Anti-Klein tunnelling in bilayer graphene: notes from one np step to an npn cavity

Conventions. I use the two-band Hamiltonian of gapless AB-stacked bilayer graphene, acting on the amplitudes on the two low-energy sites, one in each layer:

H = −(1/2m) [[0, (π†)²], [π², 0]] + V(x), with π = ξp_x + i p_y.

Here m > 0 is the effective mass and ξ = ±1 labels the valley. The potential V(x) multiplies the unit matrix, so both layers have the same energy. I leave out trigonal warping, disorder and intervalley scattering. Since V depends on x alone, p_y is conserved, and normal incidence means p_y = 0. Energies are measured from the band-touching point of the outer regions. In the barrier V = V0, and I take 0 < E < V0 unless I say otherwise. The carriers are then electrons outside (n) and holes inside (p). I define

ħk1 = √(2mE), ħk2 = √(2m(V0 − E)).

PROBLEM 1. Which quantity is conserved at normal incidence, and what value does it take for electrons and for holes?

Solution. I work in the valley ξ = +1 and expand the squares:

π² = p_x² − p_y² + 2i p_x p_y, (π†)² = p_x² − p_y² − 2i p_x p_y.

In terms of Pauli matrices the kinetic part is therefore

H_kin = −[(p_x² − p_y²)σx + 2p_x p_y σy]/2m.

With [σx, σy] = 2iσz, its commutator with σx is

[σx, H_kin] = −2i p_x p_y σz/m.

This vanishes at p_y = 0. The potential commutes with σx as well, because it multiplies the unit matrix. So at normal incidence σx is conserved for any profile V(x). The other valley gives the same Hamiltonian there, since (−p_x)² = p_x².

Equal layer energies matter for this. A layer asymmetry would add a term proportional to σz, and [σx, σz] = −2iσy is not zero.

I now write ψ = φ(x)χ_s with χ_s = (1, s)/√2 and σxχ_s = sχ_s, where s = ±1. The Schrödinger equation becomes

s(ħ²/2m)φ″ + Vφ = Eφ.

A plane wave of wave number k then obeys E − V = −sħ²k²/2m. A propagating electron has E > V and needs s = −1. A propagating hole has E < V and needs s = +1. The two spinors are orthogonal, and σx conservation forbids any transition between them.

PROBLEM 2. List the solutions in each region, the matching conditions and the current.

Solution. Inserting V = 0 and V = V0 into the equation for φ gives:

n region, s = −1: exp(±ik1x)
n region, s = +1: exp(±k1x)
p region, s = −1: exp(±k2x)
p region, s = +1: exp(±ik2x)

Each region has both oscillating and exponential solutions, but they belong to opposite pseudospins. An electron that enters the p region keeps s = −1 and finds the exponential pair there.

For a finite potential step φ″ stays finite, so φ and φ′ are both continuous. This holds separately for each s.

For the current I take the time derivative of ψ†ψ with H_kin = (ħ²/2m)σx∂x²:

∂t(ψ†ψ) = (ħ/m) ∂x Im(ψ†σxψ′).

Comparison with ∂t(ψ†ψ) = −∂xJ gives

J = −(ħ/m) Im(ψ†σxψ′) = −s(ħ/m) Im(φ*φ′),

where the last form holds for a single pseudospin. The electron wave exp(ik1x) carries +ħk1/m. For holes the sign turns round: the right-moving wave is exp(−ik2x), which carries +ħk2/m. I need this to choose the outgoing hole correctly.

PROBLEM 3. An electron of unit amplitude hits a single np step at x = 0 from the left. How much is transmitted?

Solution. For s = −1 I write

x < 0: φ = exp(ik1x) + r exp(−ik1x)
x > 0: φ = t exp(−k2x)

Continuity of φ and φ′ requires

1 + r = t, ik1(1 − r) = −k2t.

The solution is

r = (k1 − ik2)/(k1 + ik2), t = 2k1/(k1 + ik2).

Numerator and denominator of r are complex conjugates, so |r|² = 1. The amplitude t is not zero, but it multiplies a decaying exponential with constant phase, which carries no current.

Next I check that no hole is emitted. For s = +1 there is no incident wave, so the allowed form is a exp(k1x) on the left and b exp(−ik2x) on the right. Matching gives a = b and k1a = −ik2b. Hence (k1 + ik2)a = 0, and both amplitudes vanish. The single np step reflects perfectly.

A smooth step does the same. Let V(x) rise from 0 to V0 over a finite length. For s = −1 the equation is real, so the solution that decays to the right is a complex constant times a real function. Then Im(φ*φ′) = 0 everywhere, and the current on the left, (ħk1/m)(1 − |r|²), must vanish. For s = +1 the solution that decays to the left is likewise a constant times a real function. Its current is zero, so the outgoing hole on the right has zero amplitude.

PROBLEM 4. The p region now ends at x = D, with the same n region behind it. Find the transmission probability T.

Solution. The evanescent wave can reach the second step before it has died out, and behind that step s = −1 propagates again. I take

x < 0: φ = exp(ik1x) + r exp(−ik1x)
x > D: φ = τ exp(ik1(x − D))

At the right edge φ(D) = τ and φ′(D) = ik1τ. Inside the barrier φ″ = k2²φ, which I solve backwards from D to 0:

φ(0) = τ[cosh(k2D) − i(k1/k2) sinh(k2D)]
φ′(0) = τ[ik1 cosh(k2D) − k2 sinh(k2D)]

At the left edge φ(0) = 1 + r and φ′(0) = ik1(1 − r). The incident amplitude is therefore

1 = ½[φ(0) + φ′(0)/(ik1)],

and the reflected amplitude r is the same combination with a minus sign. Inserting the edge values gives

1/τ = cosh(k2D) + (i/2)(k2/k1 − k1/k2) sinh(k2D)
r = −(i/2) τ (k1/k2 + k2/k1) sinh(k2D)

The outer regions are equal, so T = |τ|². I use cosh² = 1 + sinh² and

1 + ¼(k2/k1 − k1/k2)² = (k1² + k2²)²/(4k1²k2²).

The result is

T = 4k1²k2² / [(k1² + k2²)² sinh²(k2D) + 4k1²k2²].

Adding |r|² gives |r|² + |τ|² = 1, as current conservation demands.

The pseudospin s = +1 has no incident wave and decays in both outer regions. It adds nothing to the current outside, whether or not it has a solution of its own in the barrier. I return to that solution in Problem 6.

PROBLEM 5. Can T oscillate when the barrier is tuned?

Solution. I rewrite the result as

1/T − 1 = F², F = [(k1² + k2²)/(2k1)] · sinh(k2D)/k2.

With z = k2D the last factor is D sinh(z)/z. Its derivative with respect to z has the sign of z cosh z − sinh z. That expression is zero at z = 0 and has the derivative z sinh z > 0, so it is positive for z > 0. Both factors of F thus grow with k2 at fixed k1 and D. T falls monotonically as the barrier is made more strongly p-type, and there is no oscillation.

Two limits serve as checks:

k2 → 0: T → 1/(1 + k1²D²/4)
k2D → ∞: T → [16k1²k2²/(k1² + k2²)²] exp(−2k2D)

The second limit returns the perfect reflection of the single step as D → ∞.

For comparison I lower the barrier until E > V0 > 0, so that the middle region is n-type too. Then s = −1 propagates everywhere. With ħq = √(2m(E − V0)) I replace k2 by iq, which turns sinh²(k2D) into −sin²(qD):

T_nnn = 4k1²q² / [(k1² − q²)² sin²(qD) + 4k1²q²].

This one does oscillate. It reaches 1 whenever qD = Nπ with N = 1, 2, 3, …

PROBLEM 6. The p region holds propagating holes between two steps. Does it have standing waves at p_y = 0, and do they appear in T?

Solution. I look for solutions with s = +1. They obey φ″ = −k2²φ inside and φ″ = k1²φ outside, where they must decay. About the centre of the barrier they are even or odd:

even: k2 tan(k2D/2) = k1
odd: k2 cot(k2D/2) = −k1

Both cases are contained in

k2D = Nπ + 2 arctan(k1/k2), N = 0, 1, 2, …

At fixed k1 and D the left side rises from zero with k2, while the right side falls from (N + 1)π towards Nπ. There is one solution for each N.

So the cavity does have hole modes, and their energies lie within the range where electrons propagate outside. Those electrons have s = −1, while the modes have s = +1. The modes are perfectly confined at p_y = 0, and the incident electron cannot excite them. T passes through their positions without a peak, as the monotonic fall in Problem 5 requires.

PROBLEM 7. Apply this to a ballistic Fabry-Perot cavity in an hBN-encapsulated bilayer. The cavity length is D = 150 nm and the outer electron density is n1 = 10¹² cm⁻². Gates tune the cavity density. What does the normal-incidence channel show?

Solution. I model the device with the Hamiltonian above: sharp steps, uniform density in each region, zero temperature, equal layer energies and no moiré potential from the hBN. The hBN enters as the spacer between the bilayer and its gates.

First I replace energies by densities. Two spins and two valleys fill a circle of radius k, so the density is 4πk²/(2π)² = k²/π. At the Fermi energy this gives

k1 = √(πn1), k2 = √(πp),

with p the hole density in the cavity. The mass has dropped out of T. It is needed for the energies alone:

E = πħ²n1/2m, V0 = πħ²(n1 + p)/2m.

The outer regions give k1D = 26.6. I solve the mode condition of Problem 6 for k2D, convert it to p = (k2D)²/(πD²), and evaluate T there:

N | k2D | p (cm⁻²) | T at p_y = 0
3 | 11.7 | 1.95 × 10¹¹ | 1.40 × 10⁻¹⁰
4 | 14.7 | 3.06 × 10¹¹ | 4.91 × 10⁻¹³
5 | 17.7 | 4.42 × 10¹¹ | 1.51 × 10⁻¹⁵

Each row sits exactly on a standing wave of the cavity, yet T is below one part in a million in all three and falls from row to row. In the first row the probability density of an electron entering a long p region would decay over 1/(2k2) = 6.39 nm, much less than the cavity length.

For the energy scale I take an assumed mass m = 0.03 m_e, with m_e the free-electron mass. Then E = 39.9 meV, and the first row needs V0 = 47.7 meV. Putting these energies into the definitions of k1 and k2 returns the same T.

Now I gate the same cavity to electrons, with density n2 = q²/π < n1. The condition qD = Nπ gives n2 = πN²/D². T_nnn equals 1 at n2 = 1.26 × 10¹¹ cm⁻² for N = 3 and at n2 = 2.23 × 10¹¹ cm⁻² for N = 4. Between them, at qD = 7π/2, sin² is 1 and the formula reduces to

T_nnn = 4n1n2/(n1 + n2)² = 0.499.

The same coherent cavity therefore shows fringes at normal incidence when it is n-type and none when it is p-type.

The n-type curve rises to full transmission at qD = π, 2π and 3π, whereas the p-type curve falls steadily. Both show the transmission probability at p_y = 0 against the cavity wave number k in units of π/D, with k = q for electrons and k = k2 for holes, at fixed D = 150 nm and n1 = 10¹² cm⁻². The vertical lines mark the first three hole modes of the p-type cavity, which its curve passes without a peak.

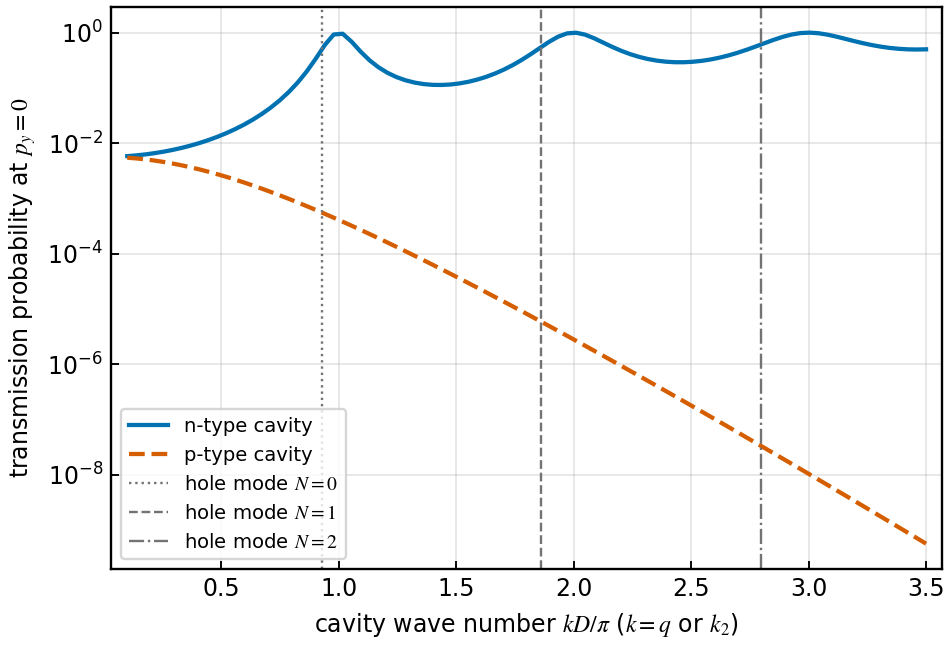

The conductance adds up contributions from all p_y. In the npn state of this model the p_y = 0 contribution falls monotonically with p, so any Fabry-Perot oscillation in the sum has to come from p_y ≠ 0. There the commutator of Problem 1 no longer vanishes for p_x ≠ 0, and σx conservation no longer separates the outer electrons from the cavity holes.